# Flare kernel of a four-mirror EUV camera from the roughness spectra of its mirrors

## The problem

**Lecturer:** Take a model of a four-mirror extreme-ultraviolet (EUV) engineering test stand, with wavelength $\lambda$ = 13.4 nm and image-side numerical aperture NA = 0.1. The light from one mask point covers a circular footprint of diameter $D_i$ on mirror $i$. That mirror has a height error $h_i(\mathbf x)$ with rms value $\sigma_i$, correlation length $\ell_i$ and autocovariance

$$C_i(\boldsymbol\rho)=\langle h_i(\mathbf x)\,h_i(\mathbf x+\boldsymbol\rho)\rangle=\sigma_i^2\,e^{-\rho/\ell_i}.$$

The exponential form and all entries of this table are assumed, so the numerical results belong to the model.

| Mirror | $D_i$ (mm) | $\sigma_i$ (nm) | $\ell_i$ (mm) |
|---|---|---|---|
| 1 | 20 | 0.2 | 0.2 |
| 2 | 40 | 0.2 | 0.1 |
| 3 | 50 | 0.15 | 0.05 |
| 4 | 30 | 0.25 | 0.4 |

There are four tasks.

(a) Derive the scatter point-spread function $P(\mathbf r)$ in the image plane from the power spectral densities (PSDs) of the mirrors, to first order in the height variances.

(b) Find the strength and width of each mirror's contribution, and evaluate $P$ at $r$ = 2 µm, 10 µm and 50 µm.

(c) Find the flare at the centre of an opaque disc in a bright field, for disc radii of 2 µm and 50 µm in the image. Decide which mirror to repolish in each case.

(d) Bound the error made by stopping at first order.

**Student:** Those data don't fix an image. You haven't said what a rough mirror does to the wave, or how the mask is lit.

**Lecturer:** We need four premises.

1. The light is scalar, monochromatic and paraxial. With smooth mirrors the system is rotationally symmetric and free of aberrations, and each mask point fills a circular pupil uniformly.
2. Each mirror acts as a thin phase screen at normal incidence, with uniform reflectance. A ray keeps its pupil coordinate through the system, so the model omits the sideways walk of scattered light between mirrors and its loss at apertures.
3. The four height errors are independent, stationary Gaussian random fields of zero mean. Angle brackets denote the average over this ensemble, and our results are ensemble means.
4. Different mask points are mutually incoherent. The bright field is unbounded, and its intensity in the image is the unit of intensity.

**Student:** "The PSD" is still ambiguous. Moving a $2\pi$ in the Fourier transform would change your prefactor.

**Lecturer:** We use the two-dimensional PSD, with $\mathbf f$ in cycles per unit length and covering the whole frequency plane:

$$S_i(\mathbf f)=\int C_i(\boldsymbol\rho)\,e^{-2\pi i\,\mathbf f\cdot\boldsymbol\rho}\,d^2\rho,\qquad \int S_i(\mathbf f)\,d^2f=\sigma_i^2. \tag{1}$$

Thus $S_i$ has the dimension of length to the fourth power. Both $C_i$ and $S_i$ are even functions.

## (a) From mirror roughness to the image plane

**Lecturer:** Label each ray from one mask point by its two transverse direction cosines $\boldsymbol\alpha$ at the image, with $|\boldsymbol\alpha|\le\mathrm{NA}$. Paraxial propagation is linear, so the ray meets mirror $i$ at

$$\mathbf x_i=\mathbf x_i^{0}\pm z_i\,\boldsymbol\alpha ,$$

where $\mathbf x_i^0$ is the centre of the footprint and $z_i$ is a positive length. The rim of the pupil maps onto the rim of the footprint. Hence $z_i\,\mathrm{NA}=D_i/2$, or

$$z_i=\frac{D_i}{2\,\mathrm{NA}}. \tag{2}$$

**Student:** I would have used the distance from the mirror to the wafer. A ray deflected by a small angle lands off target by that angle times the distance.

**Lecturer:** For the last mirror the two agree, because its beam converges straight to the image and has diameter $2\,\mathrm{NA}$ times the distance. A ray deflected at an earlier mirror is redirected by the mirrors that follow. Their effect is contained in the linear map from $\boldsymbol\alpha$ to $\mathbf x_i$, so the length we need is (2).

Now for the phase. A bump of height $h$ shortens the path by $h$ on the way in and by $h$ on the way out. With $\kappa=4\pi/\lambda$, and the sign of the heights chosen to make the coefficient positive, the pupil phase is

$$\phi(\boldsymbol\alpha)=\kappa\sum_{i=1}^{4}h_i(\mathbf x_i^0\pm z_i\boldsymbol\alpha).$$

At a displacement $\mathbf r$ from the geometrical image point, the Fraunhofer integral gives the amplitude

$$U(\mathbf r)=\frac{1}{\sqrt{\pi}\,\lambda\,\mathrm{NA}}\int_{|\boldsymbol\alpha|\le \mathrm{NA}} e^{i\phi(\boldsymbol\alpha)}\,e^{2\pi i\,\boldsymbol\alpha\cdot\mathbf r/\lambda}\,d^2\alpha. \tag{3}$$

By Parseval's theorem this prefactor makes $|U|^2$ integrate to 1 over the image plane.

**Student:** I don't see a scattering angle anywhere in (3). Where does a given spatial frequency send the light?

**Lecturer:** Put a single ripple $h_0\cos(2\pi\mathbf f\cdot\mathbf x)$ on mirror $i$ and use the Jacobi–Anger expansion in Bessel functions,

$$e^{i\kappa h_0\cos\theta}=\sum_{n=-\infty}^{\infty} i^nJ_n(\kappa h_0)\,e^{in\theta}.$$

The terms $n=\pm1$ multiply the pupil by the linear phases $e^{\pm2\pi i z_i\mathbf f\cdot\boldsymbol\alpha}$. In (3), each produces a copy of the ideal image displaced to

$$\mathbf r=\pm\lambda z_i\,\mathbf f. \tag{4}$$

To lowest order each copy carries the fraction $(\kappa h_0/2)^2$ of the power. The pair carries $\kappa^2h_0^2/2$, which is $\kappa^2$ times the mean square height of the ripple.

**Student:** A rough surface isn't one ripple, and the exponential mixes all of them. What lets you add their intensities?

**Lecturer:** We can do the average without adding ripples. Writing $|U|^2$ from (3) as a double integral over $\boldsymbol\alpha$ and $\boldsymbol\alpha'$ leaves one random factor, $e^{iX}$, with $X=\phi(\boldsymbol\alpha)-\phi(\boldsymbol\alpha')$. By premise 3, $X$ is Gaussian with zero mean, so $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$. The mirrors are independent, so their variances add. With $\boldsymbol\nu=(\boldsymbol\alpha-\boldsymbol\alpha')/\lambda$,

$$\langle X^2\rangle=2\kappa^2\sum_i\left[\sigma_i^2-C_i(\lambda z_i\boldsymbol\nu)\right].$$

Stationarity has removed the footprint centres, and the evenness of $C_i$ has removed the $\pm$ signs. Define

$$T_i=\left(\frac{4\pi\sigma_i}{\lambda}\right)^2,\qquad T=\sum_iT_i,\qquad Q(\boldsymbol\nu)=\kappa^2\sum_iC_i(\lambda z_i\boldsymbol\nu). \tag{5}$$

Then $\langle e^{iX}\rangle=e^{-T+Q(\boldsymbol\nu)}$, a function of the difference of the pupil coordinates. Integrating over $\boldsymbol\alpha'$ at fixed $\boldsymbol\nu$ gives

$$\langle|U(\mathbf r)|^2\rangle=\int M(\boldsymbol\nu)\,e^{-T+Q(\boldsymbol\nu)}\,e^{2\pi i\,\boldsymbol\nu\cdot\mathbf r}\,d^2\nu .$$

Here $M$ is the overlap area of two pupils offset by $\lambda\boldsymbol\nu$, divided by the pupil area. It is the transfer function of the smooth system. By the convolution theorem, the mean point image is the ideal point image convolved with a kernel $K$, the inverse transform of $e^{-T+Q}$. Premise 4 lets us add the intensities of all mask points, so for any pattern

$$\langle I\rangle=K*I_0 ,$$

where $I_0$ is the image formed with smooth mirrors.

**Student:** That has the autocovariance in an exponent. You promised a sum of PSDs.

**Lecturer:** Call $P$ the inverse transform of $Q$. Expanding $e^{Q}$ turns each power of $Q$ into a repeated convolution:

$$K=e^{-T}\left[\delta+P+\frac{1}{2!}P*P+\frac{1}{3!}P*P*P+\dots\right]. \tag{6}$$

To find $P$, substitute $\boldsymbol\rho=\lambda z_i\boldsymbol\nu$ in the term for mirror $i$. Then $d^2\nu=d^2\rho/(\lambda z_i)^2$, and by (1) the remaining integral is $S_i$ at the frequency $\mathbf r/(\lambda z_i)$:

$$\boxed{P(\mathbf r)=\sum_{i=1}^{4}\frac{16\pi^2}{\lambda^4z_i^2}\,S_i\!\left(\frac{\mathbf r}{\lambda z_i}\right)} \tag{7}$$

The argument agrees with the ripple displacement (4). We haven't used the exponential form of $C_i$, so (7) holds for any PSDs under the four premises. To first order in $T$, the series (6) becomes

$$K=(1-T)\,\delta+P. \tag{8}$$

**Student:** The powers of $\lambda$ look wrong. Your ripple scattered in proportion to $\lambda^{-2}$, and (7) has $\lambda^{-4}$.

**Lecturer:** Two powers come from $\kappa^2$. The other two convert a density per unit area of frequency into a density per unit area of image. Integrating over the image undoes that conversion:

$$\int P\,d^2r=\kappa^2\sum_i\int S_i\,d^2f=T .$$

So $T$ is the total scattered fraction to first order, and it scales as $\lambda^{-2}$. In (8) the sharp image loses the fraction $T$ that the halo gains. The full kernel conserves power too, since $Q(0)=T$ makes its transform equal to 1 at zero frequency.

## (b) The four mirrors in numbers

**Lecturer:** For the exponential autocovariance, the angular integral in (1) gives a Bessel function $J_0$. The Laplace integral $\int_0^\infty\rho\,e^{-p\rho}J_0(q\rho)\,d\rho=p/(p^2+q^2)^{3/2}$, with $p=1/\ell_i$ and $q=2\pi f$, then gives

$$S_i(f)=\frac{2\pi\sigma_i^2\ell_i^2}{\left(1+4\pi^2\ell_i^2f^2\right)^{3/2}}. \tag{9}$$

Insert this in (7) and collect the lengths into one width per mirror:

$$P(r)=\sum_iT_i\,c_{b_i}(r),\qquad c_b(r)=\frac{b}{2\pi\,(b^2+r^2)^{3/2}},\qquad b_i=\frac{\lambda z_i}{2\pi\ell_i}. \tag{10}$$

Each profile $c_b$ integrates to 1. The strength $T_i$ is set by the rms height, and the width $b_i$ by the ratio of footprint to correlation length. Equations (2), (5) and (10) give these values.

| Mirror | $z_i$ (mm) | $T_i$ (%) | $b_i$ (µm) |
|---|---|---|---|
| 1 | 100 | 3.52 | 1.07 |
| 2 | 200 | 3.52 | 4.27 |
| 3 | 250 | 1.98 | 10.7 |
| 4 | 150 | 5.50 | 0.800 |

The sum is $T$ = 0.145. The weight of the delta function in (6), which is the unscattered fraction, is $e^{-T}$ = 0.865. Its first-order value is $1-T$ = 0.855.

**Student:** You are mixing nanometres, micrometres and millimetres. I want to see one value taken straight from (7), with its units.

**Lecturer:** Take mirror 3 at $r$ = 10 µm.

- The scale factor is $\lambda z_3$ = 3350 µm².
- The frequency that scatters to this radius is $f=r/(\lambda z_3)$ = 2.99 mm⁻¹, a ripple period of 0.335 mm.
- Equation (9) gives $S_3(f)$ = 137 nm² µm².
- The phase factor is $\kappa^2$ = 0.879 nm⁻².

The product $\kappa^2S_3$ is 121 µm². Dividing by $(\lambda z_3)^2$, which is in µm⁴, gives 1.07 × 10⁻⁵ µm⁻². That is a fraction of the power per unit image area, and the term $T_3c_{b_3}$ of (10) has the same value. Summing over all four mirrors gives the kernel.

| $r$ (µm) | $P(r)$ (µm⁻²) |
|---|---|
| 2 | 0.00147 |
| 10 | 4.21 × 10⁻⁵ |
| 50 | 5.44 × 10⁻⁷ |

For $r$ much larger than every $b_i$, equation (10) falls off as $r^{-3}$.

## (c) Flare in a dark disc

**Student:** Even with smooth mirrors the centre of a dark disc receives diffracted light. Are you counting that as flare?

**Lecturer:** No. Diffraction is contained in $I_0$, and the mean intensity at the centre is $K*I_0$. To have a measure of the roughness by itself, we define the flare $F(a)$ as the convolution of $K$ with the geometrical pattern, evaluated at the centre. That pattern is 0 inside the radius $a$ and 1 outside, so $F(a)$ is the weight of $K$ beyond $a$.

The delta function contributes nothing there. A profile of width $b$ contributes

$$g(b)=\int_a^\infty c_b(r)\,2\pi r\,dr=\frac{b}{\sqrt{a^2+b^2}}.$$

With the first-order kernel (8), the flare is therefore

$$F_1(a)=\sum_iT_i\,g(b_i)=\sum_i\frac{T_i\,b_i}{\sqrt{a^2+b_i^2}}. \tag{11}$$

The contributions, in percent of the bright-field intensity, are as follows.

| Mirror | $a$ = 2 µm | $a$ = 50 µm |
|---|---|---|
| 1 | 1.66 | 0.0750 |
| 2 | 3.19 | 0.299 |
| 3 | 1.94 | 0.413 |
| 4 | 2.04 | 0.0879 |
| Sum, $F_1$ | 8.83 | 0.875 |

**Student:** Mirror 4 is the roughest and scatters the most light. Surely that is the one to repolish, yet it leads neither column.

**Lecturer:** Light has to move farther than $a$ to reach the centre from the bright field. Mirror 4 has the narrowest halo, so the part of its scatter that goes far enough is 37.1 % for the small disc and 1.60 % for the large one. Mirror 3 is the smoothest but has the widest halo, and its corresponding parts are 98.3 % and 20.9 %.

When $a$ is much larger than every width, (11) reduces to

$$F_1(a)\simeq\frac1a\sum_iT_ib_i=\frac{4\pi}{\lambda\,\mathrm{NA}\,a}\sum_i\frac{\sigma_i^2D_i}{\ell_i}. \tag{12}$$

For large features the mirrors thus rank by $\sigma_i^2D_i/\ell_i$. Here $\sum_iT_ib_i$ = 0.443 µm, so (12) gives 0.885 % for the large disc, against 0.875 % from (11).

Suppose repolishing halves one $\sigma_i$ at fixed $\ell_i$. That removes three quarters of the mirror's entry in the table, so the best choice is the largest entry in the column. For the large disc it is mirror 3: the flare falls to 0.565 %, whereas treating mirror 4 leaves 0.809 %. For the small disc it is mirror 2, and the flare falls from 8.83 % to 6.44 %.

Choosing the mirror to repolish means finding the largest term of (11), so the figure shows the four terms and their sum against the disc radius $a$, for the mirrors before repolishing. Each term stays near $T_i$ while $a$ is well below $b_i$ and falls as $1/a$ well beyond it, so the lead passes to mirrors with wider halos as the disc grows. Mirror 4 leads only below $a$ = 1.0 µm, mirror 2 from there to 8.9 µm, and mirror 3 for all larger discs.

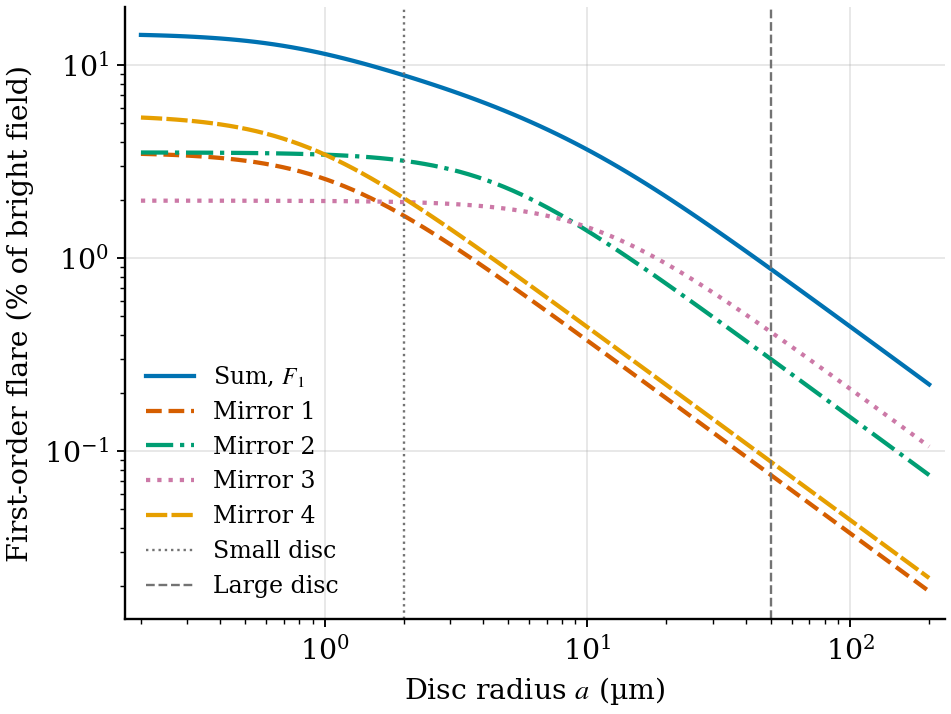

## (d) The error of the first-order result

**Student:** I still distrust (8). In (6) the single-scattering term is multiplied by $e^{-T}$, and you dropped that factor although it is 0.865. Keeping it gives 7.63 % and 0.757 % for the two discs. Aren't those the better answers?

**Lecturer:** That correction is of second order in $T$, and so is $P*P$, which you have left out. We can compare them by treating the whole series. With the widths of (10), equation (5) reads

$$Q(\nu)=\sum_iT_i\,e^{-2\pi b_i\nu},$$

so the transform of $c_b$ is $e^{-2\pi b\nu}$. Multiplying two such transforms adds their widths, which means $c_b*c_{b'}=c_{b+b'}$. Every term of (6) is then a sum of profiles whose weight beyond $a$ we know:

$$F(a)=e^{-T}\sum_{N=1}^{\infty}\frac{1}{N!}\sum_{i_1,\dots,i_N}T_{i_1}\cdots T_{i_N}\;g(b_{i_1}+\dots+b_{i_N}). \tag{13}$$

The index $N$ counts scattering events, and each $i_k$ runs over the four mirrors.

**Student:** An infinite series isn't an error bound.

**Lecturer:** One inequality makes it one. Let $B=b_{i_1}+\dots+b_{i_N}$. Since $B$ is at least as large as each of its parts,

$$g(B)=\sum_{k=1}^{N}\frac{b_{i_k}}{\sqrt{a^2+B^2}}\le\sum_{k=1}^{N}g(b_{i_k}).$$

Insert this in (13). For each of the $N$ values of $k$, the sum over $i_k$ gives $F_1$ and the other $N-1$ sums give $T^{N-1}$. The term of order $N$ is therefore at most

$$e^{-T}\,\frac{T^{N-1}}{(N-1)!}\,F_1 .$$

These bounds add up to $F_1$, so $F\le F_1$. All terms of (13) are positive, so your single term $e^{-T}F_1$ is a lower bound.

For a tighter bracket, keep the terms $N=1$ and $N=2$ and apply the bound to the rest:

$$L=e^{-T}\left[F_1+\frac12\sum_{i,j}T_iT_j\,g(b_i+b_j)\right],$$

$$L\le F\le L+\left[1-e^{-T}(1+T)\right]F_1. \tag{14}$$

The factor in square brackets in (14) is 0.00956. In percent of the bright field we obtain:

| $a$ (µm) | $e^{-T}F_1$ | Lower bound $L$ | Upper bound in (14) | $F_1$ |
|---|---|---|---|---|
| 2 | 7.63 | 8.40 | 8.49 | 8.83 |
| 50 | 0.757 | 0.865 | 0.873 | 0.875 |

For both discs, every value in the bracket is closer to $F_1$ than to $e^{-T}F_1$. The relative excess of $F_1$ over $F$ is at most 5.0 % for the small disc and 1.1 % for the large one.

**Student:** Why should first order do better on the large disc? The value of $T$ is the same for both.

**Lecturer:** As $a$ grows, $a\,g(B)$ rises monotonically to $B$, which is the sum of the individual widths. Our inequality becomes an equality in that limit, and by monotone convergence (13) gives

$$\lim_{a\to\infty}a\,F(a)=e^{-T}\sum_{N=1}^{\infty}\frac{T^{N-1}}{(N-1)!}\sum_iT_ib_i=\sum_iT_ib_i .$$

This is the first-order result (12), now for any $T$. In the far tail of this model, multiple scattering restores what the factor $e^{-T}$ takes from single scattering.

Under the four premises and the assumed mirror data, the kernel (7) thus gives a flare of 8.83 % for the disc of radius 2 µm and 0.875 % for the disc of radius 50 µm. With all orders of scattering included, the first lies between 8.40 % and 8.49 %, and the second between 0.865 % and 0.873 %.